\section*{The constant-slope assumption in the weak-collision factor}

Let trimethylindium be activated by collisions with helium at low pressure. Every molecule above the threshold energy $E_0$ is taken to react before its next collision. Let $x=E-E_0$, let $f(x)$ be the equilibrium energy distribution, and let $g=hf$ be the steady one. Then $h=0$ for $x>0$, and we set $h=1$ for $x\le -D$, deep below threshold. The weak-collision factor is
\begin{equation}
\beta_c=\frac{k_0}{k_0^{\rm strong}}\simeq\left(\frac{a}{a+S}\right)^2,\qquad
S=F_E k_BT=\frac{1}{f(0)}\int_0^\infty f\,dx .
\end{equation}
The assumption examined here is that $\ln f$ has a constant slope near threshold.

\subsection*{Where it enters}

A downward step from $x$ to $x'$ has probability density $c(x)e^{-(x-x')/a}$; detailed balance fixes the upward steps. The energy ladder is taken to extend many $a$ below $-D$. Define
\begin{align}
U(x)&=\int_{-\infty}^{x}e^{-(x-x')/a}h\,dx', &
J(x)&=\int_x^\infty cf\,e^{-(x'-x)/a}dx',\\
V(x)&=\int_x^0 cfh\,e^{-(x'-x)/a}dx'. &&
\end{align}
For $-D<x<0$, normalisation, stationarity and the constant upward flux per collision $\Phi$ read
\begin{equation}
acf+J=f,\qquad cfU+V=fh,\qquad \Phi=JU-aV .
\end{equation}
Eliminating $V$ gives $h=U/a-\Phi/(af)$. Since $U'=h-U/a$, it follows that $U'=-\Phi/(af)$. Normalisation also gives $J'=(2J-f)/a$, which integrates to $J(0)=a^{-1}\int_0^\infty f e^{-2x/a}dx$. With $U(-D)=a$ and $\Phi=J(0)U(0)$,
\begin{equation}
\frac1\Phi=\frac{1}{\int_0^\infty f e^{-2x/a}dx}+\frac1{a^2}\int_{-D}^0\frac{dx}{f},
\qquad \beta_c=\frac{\Phi}{\int_0^\infty f\,dx}.
\label{flux}
\end{equation}
No slope has been assumed so far. Inserting $f=f(0)e^{-x/s}$ with $D\gg s$ gives $S=s$ and $\beta_c=[a/(a+s)]^2$.

\subsection*{The first correction}

Now let the slope vary: $f=f(0)\exp(-x/s-\gamma x^2/2)$. To first order in $\gamma$, dropping terms in $e^{-D/s}$ and writing $1/q=1/s+2/a$, the three integrals are
\begin{align}
\int_0^\infty f\,dx&=f(0)(s-\gamma s^3), &
\int_0^\infty fe^{-2x/a}dx&=f(0)(q-\gamma q^3),\\
\int_{-D}^0\frac{dx}{f}&=\frac{s+\gamma s^3}{f(0)}. &&
\end{align}
Substitution into (\ref{flux}) yields
\begin{equation}
\beta_c=\left(\frac{a}{a+S}\right)^2(1-\delta),\qquad
\delta=\frac{2\gamma s^3(2s-a)}{(a+s)(a+2s)} .
\end{equation}
The standard factor depends on the curvature through $S=s-\gamma s^3$, and $\delta$ is its relative excess over $\beta_c$ to first order. For $\gamma>0$ the standard factor is too high when $a<2s$ and too low when $a>2s$.

\subsection*{Size for trimethylindium in helium}

The molecule has 13 atoms, hence $n=33$ vibrations. As a model, assume a density of states proportional to $(E+E_z)^{n-1}$, without rotation. Then
\begin{equation}
\frac1s=\frac1{k_BT}-\frac{n-1}{E_0+E_z},\qquad
\gamma=\frac{n-1}{(E_0+E_z)^2}.
\end{equation}
Take $T=600$ K and the assumed values $E_0=2.0$ eV, $E_z=2.7$ eV and, for helium, $a=25$ meV. These give $s=79.8$ meV, $F_E=1.53$ and a standard factor of 0.0577. The correction is $\delta=1.02\,\%$.

Integrating (\ref{flux}) numerically with the full model distribution and an assumed $D=1.0$ eV gives a reduction of 1.03\,\%, and $\beta_c=0.0571$. In this model, the standard factor therefore overestimates the low-pressure rate constant by about one per cent.

How does the error of the standard factor depend on the step parameter $a$? The figure shows the reduction it needs, from the first-order $\delta$ and from the full model distribution, with $T=600$ K, $E_0=2.0$ eV, $E_z=2.7$ eV and $D=1.0$ eV held fixed. The two curves lie close together and fall as $a$ grows, and the first-order one passes through zero at $a=2s=160$ meV.

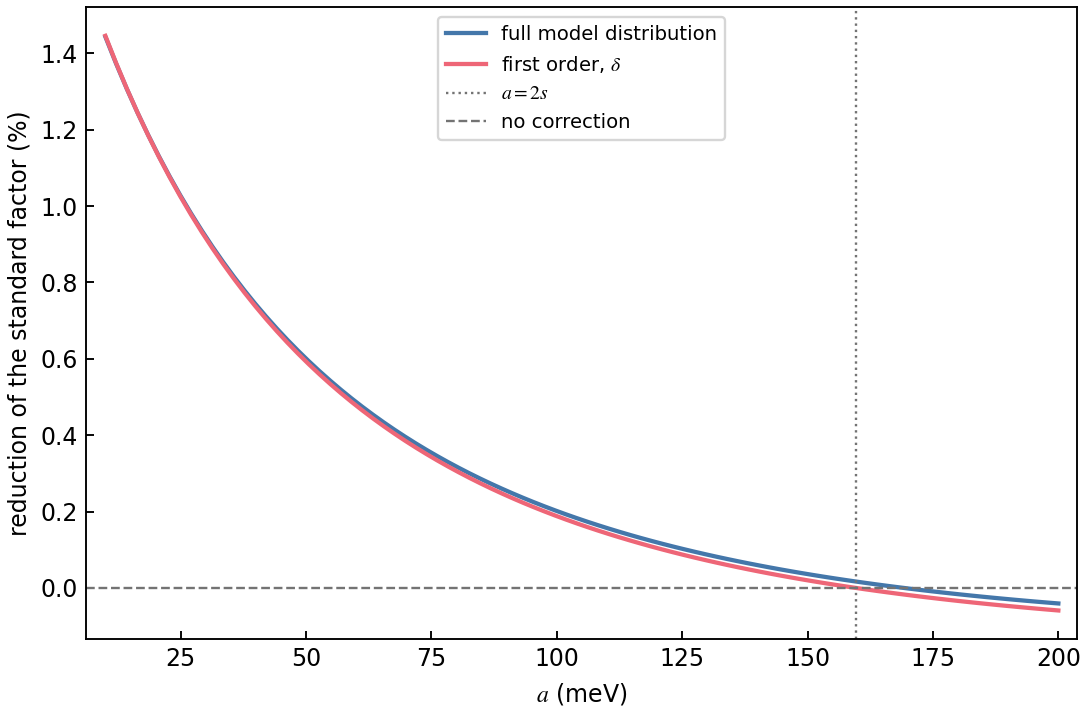

